The spurious α ln α term of the ladder approximation

1. Premises and conventions

I want the binding energy B of two particles held together by a massless quantum when the Bethe–Salpeter kernel is cut down to a single exchange. This is the ladder approximation. I start from its scalar version, the Wick–Cutkosky model, and bring in spin and the photon in section 7.

I set ħ = c = 1. The constituents have masses m₁ and m₂, the reduced mass is μ = m₁m₂/(m₁ + m₂), and the bound state has the mass M = m₁ + m₂ − B, with 0 < M < m₁ + m₂. An energy shift ΔE therefore changes B by −ΔE. The Bohr value of the binding energy is

B₀ = μα²/(2n²).

Every limit α → 0 is taken at fixed principal quantum number n.

The model has three premises. Both constituents are scalars with free propagators. The kernel is the attractive exchange of one massless scalar, and the product of the two couplings is 16πm₁m₂α. The equation is taken in its Wick-rotated form, with Euclidean four-momenta. The second premise defines α: for slow particles the factors 1/√(2m) on the four legs divide the coupling by 4m₁m₂, which leaves 4πα/k² for a static exchange of momentum k, the Fourier transform of α/r.

In the rest frame the total momentum P has no spatial part and the fourth component iM, so that P² = −M². I share it out as P₁ = m₁P/(m₁ + m₂) and P₂ = m₂P/(m₁ + m₂). With p the relative four-momentum, the inverse propagators are

D₁ = (p + P₁)² + m₁²,  D₂ = (p − P₂)² + m₂²,

and the amplitude χ obeys

D₁D₂ χ(p) = 16πm₁m₂α ∫ d⁴p′/(2π)⁴ χ(p′)/(p − p′)².  (1)

The real part of D₁ is p² + m₁²[1 − M²/(m₁ + m₂)²], which is positive, and the same holds for D₂ with m₂. Neither propagator has a pole at real Euclidean p.

2. Reduction to one variable

For 0 ≤ x ≤ 1 I combine the two denominators and complete the square:

D(x) = xD₁ + (1 − x)D₂ = (p + b)² + Q(x),  (2)

b = xP₁ − (1 − x)P₂,  Q(x) = xm₁² + (1 − x)m₂² − x(1 − x)M².

The vector b has no spatial part, and b² ≤ 0. At p = 0 the quantity D(x) is real and positive, so Q(x) > 0.

I look for states of orbital angular momentum l = n − 1. Let Y(p) be a homogeneous harmonic polynomial of degree l in the three spatial components of p. My ansatz is

χ(p) = Y(p) ∫₀¹ dx w(x)/D(x)ⁿ⁺².  (3)

At this stage n is just the integer l + 1; section 3 identifies it with the principal quantum number.

To do the integral in (1), I put z = (p + b)². Since b has no spatial part, Y is also a harmonic polynomial of degree l in p + b. For any function g(z) the four-dimensional Laplacian in p then gives

∇²[Y g] = Y [4z g″ + 4(l + 2) g′].

I take g = 1/(z + Q)ⁿ and use l + 2 = n + 1. The bracket becomes 4n(n + 1)[z − (z + Q)]/(z + Q)ⁿ⁺², so that

−∇²[Y/Dⁿ] = 4n(n + 1) Q Y/Dⁿ⁺².

In four dimensions −∇²(1/p²) = 4π²δ⁴(p). The function Y/Dⁿ is regular and vanishes at infinity, so I can invert the Laplacian with this Green function:

∫ d⁴p′/(2π)⁴ Y(p′)/[(p − p′)² D′ⁿ⁺²] = Y(p)/[16π² n(n + 1) Q Dⁿ],  (4)

where D′ is D evaluated at p′.

After division of (1) by D₁D₂, the right side contains the product 1/[D₁D₂D(x′)ⁿ], which I have to bring back to the form (3). The definition of D(x′) gives

1/(D₁D₂) = [x′/D₂ + (1 − x′)/D₁]/D(x′).

For the first term I use Feynman's formula

1/[D₂ D(x′)ⁿ⁺¹] = (n + 1) ∫₀¹ dt tⁿ/[tD(x′) + (1 − t)D₂]ⁿ⁺².

The bracket in the denominator is D(x) with x = tx′. The second term goes the same way with 1 − x = t(1 − x′). Together they give

1/[D₁D₂D(x′)ⁿ] = (n + 1) ∫₀¹ dx R(x, x′)ⁿ/D(x)ⁿ⁺²,  (5)

with R = x/x′ for x < x′ and R = (1 − x)/(1 − x′) for x > x′.

Inserting (3), (4) and (5) in (1), I find that the ansatz solves the equation if

w(x) = [m₁m₂α/(πn)] ∫₀¹ dx′ R(x, x′)ⁿ w(x′)/Q(x′).  (6)

The masses can be removed from (6). I introduce a variable u on the whole real line and a dimensionless binding parameter ε > 0 by

x/(1 − x) = (m₂/m₁) exp(2u),  ε² = [(m₁ + m₂)² − M²]/(4m₁m₂).  (7)

Dividing Q by x(1 − x), I get

Q/[x(1 − x)] = m₁²/(1 − x) + m₂²/x − M² = m₁² + m₂² − M² + 2m₁m₂ cosh 2u = 4m₁m₂(ε² + sinh²u).

Since dx = 2x(1 − x) du, the measure becomes

dx/Q = W(u) du/(2m₁m₂),  W(u) = 1/(ε² + sinh²u).

The two branches of R merge into one expression,

R = √[x(1 − x)/(x′(1 − x′))] exp(−|u − u′|).

I absorb the square root by writing w = [√(x(1 − x))]ⁿ f(u), and (6) turns into

f(u) = [α/(2πn)] ∫ du′ exp(−n|u − u′|) W(u′) f(u′).  (8)

The masses no longer appear. The relation between α and ε that follows from (8) is the same for every mass ratio.

3. The weak-coupling limit

Multiplied by √W(u), equation (8) is an eigenvalue problem for the symmetric kernel √W(u) exp(−n|u − u′|) √W(u′). This kernel is positive at every point and square integrable. By Jentzsch's theorem its largest eigenvalue Λ is simple and has an eigenfunction without nodes. That is the solution I follow, and for it

Λ = 2πn/α.

I enclose Λ between two bounds. For ν > 0 I define

J(ν) = ∫∫ du du′ W(u) W(u′) exp(−ν|u − u′|).

The Rayleigh quotient of the trial function √W is J(n)/∫W du, and it cannot exceed Λ. The sum of the squares of all eigenvalues is the integral of the squared kernel, which is J(2n), and it cannot be less than Λ². Hence

J(n)/∫W du ≤ Λ ≤ √J(2n).  (9)

To evaluate the bounds I compare W with the Lorentzian L(u) = 1/(ε² + u²), whose area is A = π/ε. Because sinh²u ≥ u²,

0 ≤ L − W = (sinh²u − u²)/[(ε² + u²)(ε² + sinh²u)] ≤ 1/u² − 1/sinh²u.

The last expression is the derivative of coth u − 1/u, which rises from −1 to 1 along the real line. So A − 2 ≤ ∫W du ≤ A. The exponential in J lies between 0 and 1, and replacing W by L therefore raises J by at most A² − (∫W du)², which is at most 4π/ε.

With L in place of W the double integral can be done. The convolution of two Lorentzians of half-width ε is a Lorentzian of half-width 2ε,

∫ du L(u) L(u − v) = A² (2ε/π)/(4ε² + v²).

I multiply by exp(−ν|v|), integrate over v and substitute |v| = 2εt. The result is A²F(2νε), where

F(a) = (2/π) ∫₀^∞ dt exp(−at)/(1 + t²) = (2/π)[Ci(a) sin a + (π/2 − Si(a)) cos a].

Here Si and Ci are the sine and cosine integrals. Their series, Si(a) = a + O(a³) and Ci(a) = γ + ln a + O(a²) with γ Euler's constant, give

F(a) = 1 + (2a/π)(ln a + γ − 1) + O(a²).  (10)

I now have A²F(2νε) − 4π/ε ≤ J(ν) ≤ A²F(2νε). I put this into (9), use ∫W du ≤ A in the lower bound, and divide by A:

F(2nε) − 4ε/π ≤ 2nε/α ≤ √F(4nε).  (11)

Since F ≤ 1, the upper bound shows that 2nε ≤ α, so ε goes to zero with α. By (10) the left side of (11) is 1 + (4nε/π) ln ε + O(ε). On the right the argument of F is twice as large and the square root halves the correction, so the right side has the same expansion. The two bounds thus fix the logarithm:

2nε/α = 1 + (4nε/π) ln ε + O(ε).

To leading order ε = α/(2n). I insert this in the correction, where ln ε differs from ln α by a term that stays bounded, and obtain

ε = [α/(2n)] [1 + (2α/π) ln α + O(α)].  (12)

It remains to convert ε into B. Solving (7) for M gives

B = (m₁ + m₂)[1 − √(1 − 4με²/(m₁ + m₂))] = 2με²[1 + O(ε²)].  (13)

The remainder in (13) is uniform in the masses, because μ/(m₁ + m₂) ≤ 1/4. Squaring (12), I arrive at

B = [μα²/(2n²)] [1 + (4α/π) ln α + O(α)].  (14)

The leading term is the Bohr value, which identifies n as the principal quantum number. For α < 1 the logarithm is negative, so it weakens the binding. Its coefficient contains neither n nor the mass ratio. In particular it survives the limit m₂ → ∞ at fixed m₁: it is not a recoil correction that vanishes with m₁/m₂.

4. The shift as an effect of retardation

To see which exchanged momenta produce the logarithm, I derive it a second time, under two further premises. The constituents are nonrelativistic, so their propagators run forward in time. The retardation of the exchange is treated to first order, while the instantaneous Coulomb attraction is kept to all orders.

Let r₁, r₂ and p₁, p₂ be the three-dimensional positions and momenta, and r = r₁ − r₂. I write

H₀ = p₁²/(2m₁) + p₂²/(2m₂),  V = −α/|r|,  H = H₀ + V.

The unperturbed state φ has zero total momentum, is normalised in r, and satisfies Hφ = Eφ with E = −B₀. Its angular momentum can now be any l < n. Angle brackets denote expectation values in φ. The virial theorem for the Coulomb potential gives ⟨V⟩ = −2B₀.

One rung carries a three-momentum q, of magnitude k, and a Euclidean frequency ω. Its strength is 4πα/(ω² + k²). The Fourier transform in ω, as a function of the imaginary time τ between the two vertices, is (2πα/k) exp(−k|τ|), and its integral over τ is 4πα/k². I split the rung accordingly:

(2πα/k) exp(−k|τ|) = (4πα/k²) δ(τ) + [(2πα/k) exp(−k|τ|) − (4πα/k²) δ(τ)].  (15)

The first part is the potential V, and its ladder builds φ. The square bracket is the retarded remainder, which I insert once.

Suppose particle 2 emits the quantum and particle 1 absorbs it a time τ later. The two vertices supply the operators

U₂ = exp(−iq·r₂),  U₁ = exp(iq·r₁).

In between, the pair evolves with exp[−(h − E)τ], where h is the Hamiltonian that acts while the quantum is in flight. The exchange is attractive, so this time ordering contributes to the energy, for each q,

−(2πα/k) ∫₀^∞ dτ ⟨U₁ exp[−(k + h − E)τ] U₂⟩ = −(2πα/k) ⟨U₁ (k + h − E)⁻¹ U₂⟩.

The opposite ordering gives the same expression with U₁ and U₂ interchanged, once I rename q as −q. The δ term of the remainder contributes +(4πα/k²)⟨U₁U₂⟩, and I give half of it to each ordering. In each of them the resolvent then appears in the combination

1/k − 1/(k + h − E) = T/k,  T = (h − E)/(k + h − E).

The measure d³q/(2π)³, multiplied by 2πα/k², becomes (α/π) dk times an average over the directions of q. The shift is therefore

ΔE = (α/π) ∫₀^∞ dk S(k),  S(k) = ⟨U₁TU₂ + U₂TU₁⟩,  (16)

with that average understood in S.

The ladder decides what h is. In a ladder graph the rungs meet the two particle lines in the same order. An instantaneous exchange during the flight of the quantum would come after the emission on one line and before the absorption on the other. It would cross the retarded rung, and the ladder contains no such graph. So in the ladder

h = H₀,

although the state φ on either side is an eigenstate of H.

5. The window μα² < k < μα

Two scales enter S(k). The size of φ is of order 1/(μα), so U₁ and U₂ can be replaced by 1 for k ≪ μα. On the states U₁φ and U₂φ the operator H₀ − E is of order μα² + k²/μ, so T can be replaced by (H₀ − E)/k for μα² ≪ k ≪ μ. For small α the two ranges overlap.

In the lower range, k ≪ μα, I have

S(k) = 2⟨(H₀ − E)/(k + H₀ − E)⟩.  (17)

For a given state this is a function of k/B₀ alone. Since H₀ − E ≥ B₀, it lies between 0 and 2, and the integral (16) converges at k = 0.

In the upper range I need the expectation value of U₁(H₀ − E)U₂ + U₂(H₀ − E)U₁. I first work it out with H in place of H₀. Using Hφ = Eφ on both sides,

⟨U₁(H − E)U₂ + U₂(H − E)U₁⟩ = ⟨[U₁, [H, U₂]]⟩ = 0.  (18)

The double commutator vanishes because V commutes with U₂, so that [H, U₂] is built from the variables of particle 2, and these commute with U₁. Now H₀ − E = (H − E) − V and U₁U₂ = exp(iq·r). For μα² ≪ k ≪ μ this leaves

S(k) = −(2/k) ⟨V exp(iq·r)⟩.  (19)

The expectation value in (19) is B₀ times a function of k/(μα). It falls off for k ≫ μα, where the exponential oscillates across the state.

In the overlap, μα² ≪ k ≪ μα, both (17) and (19) reduce to

S(k) = (2/k)⟨H₀ − E⟩ = −(2/k)⟨V⟩ = 4B₀/k.  (20)

The integral of 1/k is cut off below by (17) at k of order μα², and above by (19) at k of order μα. The ratio of these limits is 1/α, and each end adds a constant multiple of B₀ to the integral. Thus

ΔE(ladder) = (4α/π) B₀ ln(1/α) + O(αB₀).  (21)

With B = B₀ − ΔE this is the logarithm of (14), in sign and in size. I obtained (14) without expanding in the retardation, so for l = n − 1 the window accounts for the whole logarithm of the model. To first order in the retardation, (21) extends the result to every l.

For the ground state I can follow both ends of the window explicitly. With y the relative momentum in units of μα, the momentum distribution is (32/π) y² dy/(1 + y²)⁴, and H₀ − E = B₀(1 + y²). Setting s = √(1 + k/B₀), I find from (17)

S(k) = (64/π) ∫₀^∞ dy y²/[(1 + y²)³(y² + s²)] = 4(s + 3)/(s + 1)³.  (22)

The radial distribution is 4(μα)³ r² exp(−2μαr) dr, with r now the distance, and the angular average of exp(iq·r) is sin(kr)/(kr). Then (19) gives

S(k) = (4B₀/k)/[1 + k²/(2μα)²].  (23)

I join the two forms at a momentum k₁ inside the window. With dk = 2B₀s ds, the integral of (22) from 0 to k₁ is

8B₀[ln((s + 1)/2) − 1/(s + 1) + 1/(s + 1)² + 1/4],

taken at k = k₁. For k₁ ≫ B₀ it tends to 4B₀[ln(k₁/(4B₀)) + 1/2]. The integral of (23) from k₁ upward tends to 4B₀ ln(2μα/k₁) for k₁ ≪ μα. The joining point drops out of the sum, and with 2B₀ = μα² I get

ΔE(ladder) = (4α/π) B₀ [ln(1/α) + 1/2].  (24)

The constant 1/2 belongs to the first order in the retarded remainder. I do not identify it with the O(α) term of (14), which contains all orders.

6. The crossed box

I keep the premises of section 4 and add the graphs that the ladder omits, those in which instantaneous exchanges cross the retarded quantum. Any number of insertions of V during the flight sums to the evolution with H₀ + V, so these graphs change h from H₀ to H in (16). With G = 1/(k + H₀ − E), the resolvent expansion reads

T = 1 − k/(k + H − E) = (1 − kG) + kGVG − kGVGVG + …  (25)

The first bracket is the ladder. The term with one V is the crossed box with one instantaneous and one retarded line. The two time orderings in (16) are the two ways of choosing which line of the box is the retarded one. Its integrand is

S×(k) = k ⟨U₁GVGU₂ + U₂GVGU₁⟩.

For μα² ≪ k ≪ μ I replace each G by 1/k, as I did for the ladder. Since V commutes with U₁ and U₂,

S×(k) = +(2/k) ⟨V exp(iq·r)⟩.  (26)

This is the negative of (19), throughout the upper range. In the window it equals −4B₀/k.

In the lower range S× = 2k⟨GVG⟩. This is again a function of k/B₀ alone, and it goes to zero with k because H₀ − E ≥ B₀ keeps G finite. The logarithm of the crossed box therefore has the same two cutoffs as that of the ladder, and

ΔE(crossed box) = −(4α/π) B₀ ln(1/α) + O(αB₀).  (27)

The logarithms in (21) and (27) cancel. The mechanism shows in the coefficient of 2/k in the window: the ladder supplies ⟨H₀ − E⟩, the crossed box supplies ⟨V⟩, and their sum is ⟨H − E⟩ = 0.

The plot below shows kS(k)/B₀ for the ground state at α = 1/137.036: the ladder in its lower-range form (22) and its upper-range form (23), and the crossed box in its upper-range form (26), these last two valid only for k ≫ μα². In the window, from k/B₀ = 2 to 274, both ladder forms come close to the value 4 of (20), and this plateau on the logarithmic axis produces ln(1/α). The crossed box is the mirror image of (23) and cancels the ladder throughout the upper range.

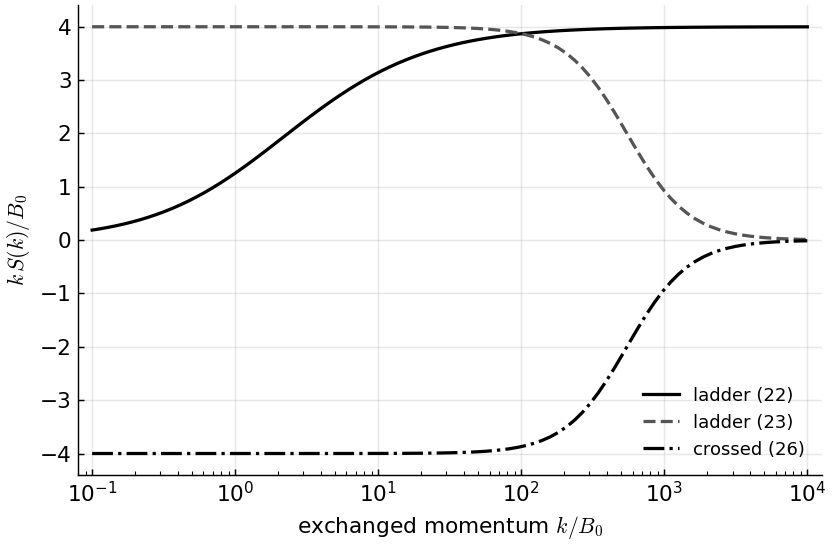

The higher terms of (25) do not bring the logarithm back. With h = H, the lower-range form of the integrand is 2⟨(H − E)/(k + H − E)⟩, which vanishes for every k because (H − E)φ = 0. In the upper range the term in 1/k vanishes by (18). The α ln α term is thus made by the truncation, which switches off the attraction between the constituents while the quantum is in flight. This is the sense in which it is spurious.

7. The Feynman-gauge ladder for positronium

For an electron and a positron I take as kernel the exchange of one photon, without the annihilation graph. I keep the premises of section 4, use positive-energy spinors, and work to lowest order in the velocities v at the vertices.

In the Feynman gauge all components of the photon propagator have the same denominator. The attractive rung is

4πα (j₁⁰j₂⁰ − j₁·j₂)/(ω² + k²),

where j⁰ and j are the time and space components of the Dirac current of each particle, with the charge taken out and the spinors normalised to one. For slow particles j⁰ = 1 + O(v²) and j = O(v). In the window the momenta are of order μα or less, so v is of order α and the product j₁·j₂ is of order α². To lowest order in v the rung is 4πα/(ω² + k²), independent of spin.

This is the rung that I split in (15). Equations (16) to (27) therefore carry over with μ = m/2, where m is the electron mass. Under these premises the Feynman-gauge ladder gives

B = [mα²/(4n²)] [1 + (4α/π) ln α + O(α)],  (28)

and the crossed box removes the logarithm.

In the Coulomb gauge the time–time part of the rung is 4πα/k², with no dependence on ω, and the transverse part carries two velocities. To the same order in v the retarded remainder in (15) is absent, and the ladder has no α ln α term. The logarithm in (28) thus depends on the gauge. The Feynman-gauge ladder and crossed box together agree with the Coulomb gauge that its coefficient is zero.

8. Numerical illustration

I take the ground state of positronium, n = 1, with α = 1/137.036 and μ = m/2 = 255.5 keV. The Bohr binding energy is B₀ = 6.803 eV.

The window runs from μα² = 13.6 eV to μα = 1.86 keV, and its logarithmic width is ln(1/α) = 4.92. The relative correction in (28) is (4α/π) ln α = −0.0457. The logarithmic term of the Feynman-gauge ladder thus raises the level by 0.311 eV and lowers the binding energy to 6.492 eV.

To compare this with the unexpanded ladder, I solve the scalar equation (8) for the same masses and the same α. I substitute u = ε sinh t and replace the integral by a sum over equally spaced t, with a step of 0.2 and 40 points on each side of the origin. I take the largest eigenvalue Λ of the resulting matrix and repeat the replacement ε → εαΛ/(2π) until Λ = 2π/α. This gives ε = 0.003569. The ratio 2ε/α = 0.9781 lies between the bounds (11), which are 0.9711 and 0.9785.

By (13) the scalar model then has B = 6.508 eV, which is 0.294 eV below the Bohr value. The O(α) remainder in (14) amounts to 0.017 eV, less than a tenth of the logarithmic term in magnitude.

By (27) the logarithm of the crossed box lowers the positronium level by 0.311 eV, the amount by which the ladder raised it. Through relative order α ln α the binding energy from the ladder and the crossed box together is the Bohr value, 6.803 eV.